Dear colleague,

Your question about vacuum-ultraviolet damage under a growing oxide has a compact answer. If every plasma step sends photon fluence $F_0$ into the film, and every cycle adds thickness $g$ with absorption coefficient $\alpha$, the fluence reaching the buried interface stays below $F_0/(1-e^{-\alpha g})$, however many cycles you run. The five problems below build this bound, turn it into a damaged-bond fraction, and apply it to $\mathrm{O_2}$ plasma emission reaching a Ge interface under $\mathrm{HfO_2}$.

**Conventions.** Fluence is photons per unit area. $F_0$ counts photons that have entered the film, and it is the same in every plasma step. Light travels once through the film at normal incidence and is attenuated by the Beer–Lambert law with the natural-base coefficient $\alpha>0$. I write $x=\alpha g$. Cycles are numbered $n=1,2,\dots$, and the interface is bare when the first cycle starts.

## Problem 1: How do separate doses combine?

An intact interface bond is broken by a single photon with cross section $\sigma$, the same for all bonds, and broken bonds are not repaired. Step $n$ delivers fluence $F_n$ to the interface. Find the damaged fraction $D$ after $N$ steps.

**Solution.** Let $u$ be the intact fraction, with $u=1$ at the start. A small fluence $dF$ at the interface changes it by
$$du=-\sigma u\,dF .$$
Integration over step $n$ multiplies $u$ by $e^{-\sigma F_n}$. The factors of successive steps multiply, so their exponents add:
$$D=1-\exp\Big(-\sigma\sum_{n=1}^{N}F_n\Big).$$
The order and spacing of the doses drop out. You need the total fluence at the interface, and $D$ increases with it.

## Problem 2: What total fluence gets through the growing film?

Suppose that the layer of cycle $n$ appears at the end of its plasma step. Find the total fluence at the interface after $N$ cycles, and its limit.

**Solution.** During step $n$ the film has thickness $(n-1)g$, so $F_n=F_0e^{-(n-1)x}$. This is a geometric series with ratio $e^{-x}<1$:
$$F_{\rm tot}(N)=F_0\sum_{n=1}^{N}e^{-(n-1)x}=F_0\,\frac{1-e^{-Nx}}{1-e^{-x}} .$$
As $N$ grows, the total rises towards
$$F_\infty=\frac{F_0}{1-e^{-\alpha g}} .$$
With Problem 1, the damaged fraction after any finite number of cycles obeys
$$D<1-\exp\!\left(-\frac{\sigma F_0}{1-e^{-\alpha g}}\right).$$
The share of $F_\infty$ already delivered is $1-e^{-\alpha L}$, where $L=Ng$ is the film thickness. At fixed $\alpha$, it depends on thickness alone.

## Problem 3: Do growth timing and nucleation matter?

(a) Let the layer of cycle $n$ form at any time during its plasma step, so that the thickness lies between $(n-1)g$ and $ng$. How far can $F_\infty$ move?

(b) Let the first $d$ plasma steps deposit nothing, after which growth proceeds as in Problem 2. What happens to the bound?

**Solution.** (a) The transmission during step $n$ lies between $e^{-nx}$ and $e^{-(n-1)x}$. Summing both limits over all steps gives
$$\frac{F_0}{e^{x}-1}\;\le\;F_{\rm tot}(\infty)\;\le\;\frac{F_0}{1-e^{-x}} .$$
The two ends differ by
$$\frac{F_0}{1-e^{-x}}-\frac{F_0}{e^{x}-1}=F_0 .$$
The whole uncertainty about timing is worth one plasma step on a bare interface, and the result of Problem 2 is the upper end.

A case in between is instructive. If photons arrive at a constant rate and the thickness rises linearly during the step, then
$$F_n=F_0\int_0^1e^{-(n-1+s)x}\,ds=F_0e^{-(n-1)x}\,\frac{1-e^{-x}}{x},$$
and the sum over all steps is $F_0/x=F_0/(\alpha g)$. In this case, halving the growth per cycle at fixed $F_0$ and $\alpha$ doubles the limiting fluence.

(b) Each of the $d$ idle steps sends the full $F_0$ to the interface. The first growing step still meets a bare surface, so the series of Problem 2 follows unchanged:
$$F_\infty^{(d)}=F_0\left(d+\frac{1}{1-e^{-x}}\right).$$
A nucleation delay therefore raises the bound by one full dose per idle step. The bound of Problem 2 requires $d=0$.

## Problem 4: What do several emission bands and a plasma-free start change?

The emission has bands $j$ with entering fluences $F_{0j}$, absorption coefficients $\alpha_j$ and cross sections $\sigma_j$. The first $M$ of $N$ cycles use a thermal reaction that emits no light and adds the same thickness $g$ of the same material. Find the damaged fraction, with the timing of Problem 2.

**Solution.** The bands break bonds independently, so $du=-u\sum_j\sigma_j\,dF_j$ and $D=1-e^{-H}$, where the damage exponent $H$ is the sum of $\sigma_j$ times the total fluence in band $j$. Plasma steps occur in cycles $M+1$ to $N$. With $x_j=\alpha_jg$,
$$\sum_{n=M+1}^{N}e^{-(n-1)x_j}=\frac{e^{-Mx_j}-e^{-Nx_j}}{1-e^{-x_j}},$$
and hence
$$H(M,N)=\sum_j h_j\left(e^{-Mx_j}-e^{-Nx_j}\right),\qquad h_j=\frac{\sigma_jF_{0j}}{1-e^{-x_j}} .$$
For $M=0$ and $N\to\infty$ this becomes $H_\infty=\sum_jh_j$, the bound of Problem 2 extended to several bands. At fixed $N$, $H$ falls as $M$ rises, because every term $e^{-Mx_j}$ falls.

## Problem 5: How much damage reaches the Ge interface?

Take a model $\mathrm{HfO_2}$ film on Ge, grown in 50 cycles with an $\mathrm{O_2}$ plasma step of 5 s each. The assumed growth per cycle is 0.1 nm, and growth starts in the first cycle. The plasma emission is represented by two bands, A and B, whose parameters are all assumed:

| Assumed parameter | Band A | Band B |
|---|---|---|
| Photon flux entering the film ($\mathrm{cm^{-2}\,s^{-1}}$) | 10¹⁴ | 2 × 10¹³ |
| Absorption coefficient $\alpha_j$ ($\mathrm{cm^{-1}}$) | 10⁶ | 2 × 10⁵ |
| Bond-breaking cross section $\sigma_j$ ($\mathrm{cm^2}$) | 10⁻¹⁷ | 2 × 10⁻¹⁸ |

Find (a) the bound for unlimited growth, (b) the damage after the given number of cycles, and (c) the smallest number of thermal starting cycles that keeps the damaged fraction of the finished film below 0.1.

**Solution.** (a) Flux times step duration gives $F_{0j}$, and the formulas of Problems 2 and 4 give:

| Result | Band A | Band B |
|---|---|---|
| $F_{0j}$ ($\mathrm{cm^{-2}}$) | 5.00 × 10¹⁴ | 1.00 × 10¹⁴ |
| $x_j=\alpha_jg$ | 0.0100 | 0.00200 |
| Limiting fluence ($\mathrm{cm^{-2}}$) | 5.03 × 10¹⁶ | 5.01 × 10¹⁶ |
| Limiting exponent $h_j$ | 0.503 | 0.100 |

The exponents add to $H_\infty=$ 0.603, so the damaged fraction stays below 0.453.

(b) The finished film is 5 nm thick. By then band A has delivered a share 0.393 of its limiting fluence, and band B a share 0.0952. The exponent is $H(0,N)=$ 0.207, which gives $D=$ 0.187.

This value assumes that each layer appears at the end of its plasma step. If each layer is instead present from the start of the step, every transmission gains a factor $e^{-x_j}$ and $D$ becomes 0.186. By the argument of Problem 3, all growth timings within the step give values between these two.

Band B supplies a fraction 0.0460 of the exponent in the finished film, but 0.166 in the limit of unlimited growth. The weakly absorbed band gains weight as the film thickens, because its fluence is cut off more slowly.

With both bands, the damaged fraction keeps rising towards its bound long after the curve for band A alone has levelled off. The two are plotted against the number of cycles $N$, with no thermal start, 0.1 nm of growth per cycle, plasma steps of 5 s and the band parameters assumed above. The finished film of 50 cycles lies on the steep early part, well below the bound.

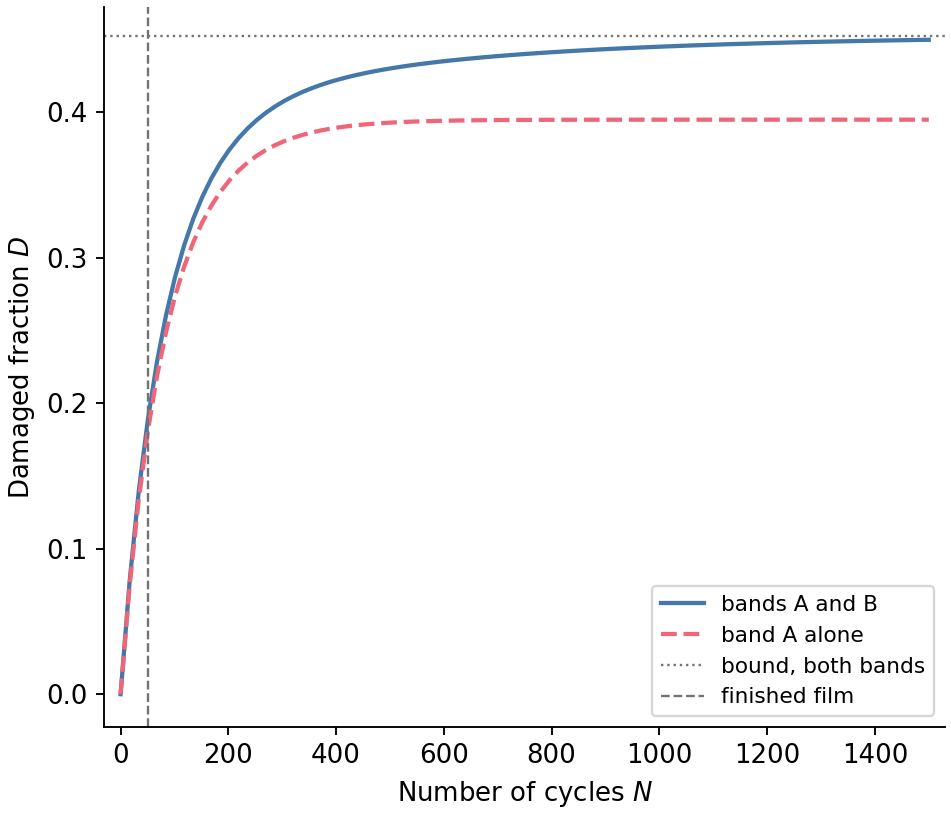

(c) The target allows an exponent of at most $-\ln(1-D)=$ 0.105. Setting $H(M,N)$ equal to this value and treating $M$ as continuous gives $M=$ 21.6. Since $H$ falls with $M$, the smallest sufficient whole number is the next one up, 22 cycles. They form 2.20 nm of film before the first plasma exposure, and the damaged fraction of the finished film is then 0.0985. One thermal cycle fewer would give 0.102, which misses the target.

These figures belong to the model. To replace them with figures for your reactor, measure, for each band, the flux entering the film, the absorption coefficient and the cross section, together with the growth per cycle. Then check that the first plasma step already deposits film: without a thermal start, each idle step before growth begins would add $\sum_j\sigma_jF_{0j}=$ 0.00520 to the limiting exponent $H_\infty$ in this model.